# Thickness ripple under a periodic filament array

A row of parallel hot wires deposits more film directly below each wire than midway between two wires. For pitch $a$ and wire height $h$, the flux ripple is

$$
\rho\equiv\frac{F_{\max}-F_{\min}}{F_{\max}+F_{\min}}=\frac{1}{\cosh(2\pi h/a)} .
$$

The derivation finds the flux from one wire, adds the wires by a Fourier series, and evaluates the sum at its extremes.

## Premises and coordinates

The flat substrate is the plane $z=0$. The wires run along $y$ at height $z=h>0$ and cross the $x$ axis at $x=na$, where $n$ runs over all integers. The premises are:

1. **Geometry.** The wires are straight, infinitely long and infinitely many. Their radius tends to zero.
2. **Emission.** Every wire emits $Q$ film-forming radicals per unit length and unit time. The emission is steady, the same at every point of the wire, the same in every direction around it, and symmetric under reversal of $y$.
3. **Transport.** Radicals fly in straight lines without collisions.
4. **Surfaces.** Every radical that reaches the substrate sticks where it lands. Radicals that fly upward do not return.
5. **Growth.** Each radical adds the same film volume $\Omega$, and the substrate stays at rest.

A radical that leaves a wire downward moves away from the plane of the wires and cannot meet another wire. The wires therefore cast no shadows on the substrate, and their fluxes add.

The arrival flux $F(x)$ counts radicals per unit substrate area and unit time. After a time $t$ the film thickness is

$$
d(x)=\Omega\,t\,F(x). \tag{1}
$$

The factor $\Omega t$ cancels in the ratio that defines $\rho$, so the thickness ripple equals the flux ripple.

## Flux from one wire

Take the wire at $x=0$ and let $r$ be the perpendicular distance from it. All paths start on the axis of the wire, so the flux vector has no component around the axis. Its component along $y$ vanishes by the reversal symmetry. What remains is a radial component $J_r(r)$.

In steady state, without collisions or losses in the gas, every radical emitted by a length $\ell$ is balanced by the net flow through a coaxial cylinder of the same length. Hence

$$
2\pi r\,\ell\,J_r=Q\,\ell
\qquad\Longrightarrow\qquad
J_r=\frac{Q}{2\pi r}.
$$

At the substrate point $x$ the distance is $r=\sqrt{x^2+h^2}$. The radial direction makes an angle with the downward normal whose cosine is $h/r$. Every radical that reaches the substrate plane crosses it downward, so the arrival flux is the normal component of the flux vector:

$$
F_1(x)=\frac{Q}{2\pi r}\,\frac{h}{r}
=\frac{Q}{2\pi}\,\frac{h}{x^2+h^2}. \tag{2}
$$

### Check by integration along the wire

A thin cylinder with cosine emission from its surface satisfies premise 2. Its intensity is proportional to its projected area, hence to $\sin\alpha$, where $\alpha$ is the angle between the direction of flight and the wire. Since

$$
\int\sin\alpha\,d\Omega_s=2\pi\int_0^\pi\sin^2\alpha\,d\alpha=\pi^2 ,
$$

with $d\Omega_s$ the element of solid angle, a length $dy$ emits $Q\,dy\,\sin\alpha/\pi^2$ radicals per unit solid angle and time.

Let $s=\sqrt{r^2+y^2}$ be the distance from the element to the substrate point. Then $\sin\alpha=r/s$, the cosine of the angle of incidence is $h/s$, and the solid angle per unit substrate area is $(h/s)/s^2$. Integration gives

$$
F_1=\frac{Q}{\pi^2}\int_{-\infty}^{\infty}\frac{r\,h}{(r^2+y^2)^2}\,dy .
$$

The substitution $y=r\tan\beta$ turns the remaining integral into

$$
\int_{-\infty}^{\infty}\frac{dy}{(r^2+y^2)^2}
=\frac{1}{r^3}\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta
=\frac{\pi}{2r^3}.
$$

The result is $F_1=Qh/(2\pi r^2)$, in agreement with (2).

## Sum over the wires

The array produces

$$
F(x)=\frac{Q}{2\pi}\,G(x),\qquad
G(x)=\sum_{n=-\infty}^{\infty}\frac{h}{(x-na)^2+h^2}. \tag{3}
$$

For $0\le x\le a$ and $|n|\ge2$, the distance obeys $|x-na|\ge(|n|-1)a$. Each such term is therefore at most $h/[(|n|-1)^2a^2]$, and the sum of these bounds converges. The series converges uniformly on the interval, so $G$ is continuous and may be integrated term by term. A shift of $x$ by $a$ relabels the wires, so $G$ has period $a$.

Define

$$
q=\frac{2\pi}{a},\qquad u=qh=\frac{2\pi h}{a}.
$$

The Fourier coefficients of $G$ are

$$
g_k=\frac1a\int_0^a G(x)\,e^{-ikqx}\,dx
=\frac1a\sum_{n=-\infty}^{\infty}\int_0^a\frac{h\,e^{-ikqx}}{(x-na)^2+h^2}\,dx .
$$

In the $n$th term set $x'=x-na$. The phase factor is unchanged because $e^{-ikqna}=e^{-2\pi ikn}=1$. The shifted intervals cover the real line once, which gives

$$
g_k=\frac1a\int_{-\infty}^{\infty}\frac{h\,e^{-ikqx'}}{x'^2+h^2}\,dx' .
$$

The fraction is even in $x'$, so $g_{-k}=g_k$, and it suffices to evaluate the integral with $e^{ipx'}$ for $p=|k|q\ge0$. Close the path by a semicircle of radius $R>h$ in the upper half-plane. There $|e^{ipx'}|\le1$, so the contribution of the arc is at most $\pi R\,h/(R^2-h^2)$, which tends to zero as $R\to\infty$. The enclosed pole is at $x'=ih$, and the residue theorem gives

$$
\int_{-\infty}^{\infty}\frac{h\,e^{ipx'}}{x'^2+h^2}\,dx'
=2\pi i\,\frac{h\,e^{-ph}}{2ih}
=\pi e^{-ph}.
$$

Thus $g_k=(\pi/a)e^{-|k|u}$. These coefficients are absolutely summable for $u>0$. A continuous periodic function with absolutely summable Fourier coefficients equals its Fourier series at every point. Therefore

$$
F(x)=\frac{Q}{2a}\left[1+2\sum_{k=1}^{\infty}e^{-ku}\cos(kqx)\right]. \tag{4}
$$

The average over one pitch is the constant term,

$$
\bar F=\frac{Q}{2a}. \tag{5}
$$

It does not depend on $h$. Half of the emission goes downward and lands on the substrate whatever the height; the height determines how this half is distributed.

## Closed form of the flux

Let $\varphi=qx$ and $w=e^{-u+i\varphi}$. Since $|w|=e^{-u}<1$, the geometric series gives

$$
1+2\sum_{k=1}^{\infty}e^{-ku}\cos k\varphi
=\operatorname{Re}\left(1+\frac{2w}{1-w}\right)
=\operatorname{Re}\frac{1+w}{1-w}.
$$

Multiply numerator and denominator by the complex conjugate of $1-w$. The real part of the new numerator is $1-|w|^2$, so

$$
\operatorname{Re}\frac{1+w}{1-w}
=\frac{1-|w|^2}{|1-w|^2}
=\frac{1-e^{-2u}}{1-2e^{-u}\cos\varphi+e^{-2u}} .
$$

Multiplication of numerator and denominator by $e^u$ yields

$$
F(x)=\bar F\,\frac{\sinh u}{\cosh u-\cos(2\pi x/a)}. \tag{6}
$$

## Extremes and ripple

For $u>0$, $\cosh u>1$, so the denominator of (6) is positive. The flux increases with $\cos(2\pi x/a)$. Its maxima lie below the wires, where the cosine is $1$, and its minima lie midway between them, where the cosine is $-1$:

$$
F_{\max}=\bar F\,\frac{\sinh u}{\cosh u-1}=\bar F\coth\frac u2,
\qquad
F_{\min}=\bar F\,\frac{\sinh u}{\cosh u+1}=\bar F\tanh\frac u2. \tag{7}
$$

The second forms follow from $\sinh u=2\sinh(u/2)\cosh(u/2)$, $\cosh u-1=2\sinh^2(u/2)$ and $\cosh u+1=2\cosh^2(u/2)$.

In the ripple, the common factor $\bar F\sinh u$ cancels. Multiplication of numerator and denominator by $(\cosh u-1)(\cosh u+1)$ leaves

$$
\rho=\frac{(\cosh u+1)-(\cosh u-1)}{(\cosh u+1)+(\cosh u-1)}
=\frac{2}{2\cosh u}.
$$

Hence

$$
\boxed{\;\rho=\frac{1}{\cosh(2\pi h/a)}\;} \tag{8}
$$

under premises 1 to 5.

## Consequences for reactor design

### Which average is in the denominator

The definition of $\rho$ divides half the range by the midpoint of the extremes. From (7), these two quantities are

$$
\frac{F_{\max}-F_{\min}}2=\frac{\bar F}{\sinh u},
\qquad
\frac{F_{\max}+F_{\min}}2=\bar F\coth u .
$$

The midpoint exceeds the pitch average because $\coth u>1$. If half the range is divided by the pitch average instead, the result is $1/\sinh u$, which is larger than $\rho$. A stated nonuniformity must therefore name its denominator.

### Height for a required ripple

Since $\cosh u$ increases with $u>0$, the ripple decreases as the height grows at fixed pitch. Solving (8) for $h$, with $0<\rho<1$, gives

$$
h=\frac{a}{2\pi}\operatorname{arcosh}\frac1\rho. \tag{9}
$$

The ripple depends on the ratio $h/a$. Halving both lengths leaves it unchanged.

### Sensitivity to height

Differentiation of (8) at fixed pitch gives

$$
\frac{d\rho}{dh}=-\frac{2\pi}{a}\,\frac{\tanh u}{\cosh u},
\qquad\text{so}\qquad
\frac{d\rho}{\rho}=-u\tanh u\,\frac{dh}{h}. \tag{10}
$$

This applies to a common displacement of all wires, which preserves the periodic geometry.

### Small wire height

For $u\to0$, $\cosh u=1+u^2/2+\dots$, and therefore $\rho=1-u^2/2+\dots$. The extremes in (7) become

$$
F_{\max}\to\frac{2\bar F}{u}=\frac{Q}{2\pi h},
\qquad
F_{\min}\to\frac{u\bar F}{2}=\frac{\pi Qh}{2a^2}.
$$

The maximum approaches the flux directly below a single wire, as (2) confirms at $x=0$. The minimum tends to zero in proportion to the height.

### Time to reach a minimum thickness

Suppose the film must reach at least $d_{\min}$ everywhere. Equations (1) and (7) give the average and largest thickness at the moment when the thinnest place reaches this value:

$$
\bar d=d_{\min}\coth\frac u2,
\qquad
d_{\max}=d_{\min}\coth^2\frac u2. \tag{11}
$$

The average growth rate is $\Omega\bar F=\Omega Q/(2a)$, so the required time is

$$
t=\frac{2a\,d_{\min}}{\Omega Q}\coth\frac u2. \tag{12}
$$

Because $\coth(u/2)$ decreases with $u$, raising the wires shortens this time at fixed $Q$ and $a$. The average rate stays the same, while less material is spent on excess thickness below the wires.

## Numerical illustration: silicon passivation of a solar wafer

Consider a model reactor that deposits a passivating silicon film on a flat solar wafer. The wires have pitch $a=$ 40 mm and the small height $h=$ 15 mm. The wafer measures 160 mm across the wires. This width exceeds one pitch, so the wafer contains both a maximum and a minimum of the periodic profile. The film must be at least 8 nm thick everywhere.

The model uses an assumed emission $Q=$ 4 × 10¹⁶ cm$^{-1}$ s$^{-1}$ per wire and an assumed film volume $\Omega=$ 0.02 nm$^3$ per radical. These two parameters set the deposition time; they do not enter the ripple.

**Ripple.** The dimensionless height is $u=2\pi h/a=$ 2.36. Equation (8) gives $\rho=$ 18.8 %. Half the range divided by the pitch average is 19.1 %. By (10), raising all wires by 1 % of their height reduces the ripple, to first order, by 2.31 % of its value.

**Thickness and time.** The average growth rate is $\Omega Q/(2a)=$ 1 nm/s. Equations (11) and (12) give the first results column below.

**Raised wires.** For a target ripple of 2 %, equation (9) requires a height of 29.3 mm at the same pitch. The second results column uses this height and the same emission.

| Quantity | Small height | Raised wires |
|---|---:|---:|
| Wire height (mm) | 15 | 29.3 |
| Ripple $\rho$ (%) | 18.8 | 2 |
| Minimum thickness (nm) | 8 | 8 |
| Average thickness (nm) | 9.68 | 8.16 |
| Maximum thickness (nm) | 11.7 | 8.33 |
| Deposition time (s) | 9.68 | 8.16 |

In this model, raising the wires shortens the deposition by 15.6 % while the minimum thickness stays the same. The emitted amount per wire length, $Qt$, falls by the same fraction.

Wires at the small height of 15 mm leave much more excess film than wires raised to 29.3 mm. The thickness profiles are plotted from directly below a wire to midway between two wires, at a pitch of 40 mm and each at the end of its own deposition time. Both reach the required 8 nm at the midpoint, and the excess is largest below the wire.

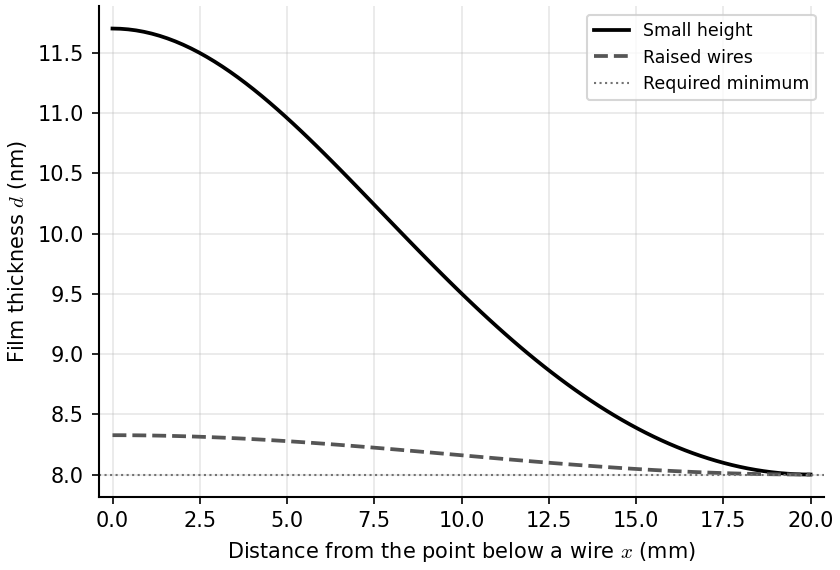

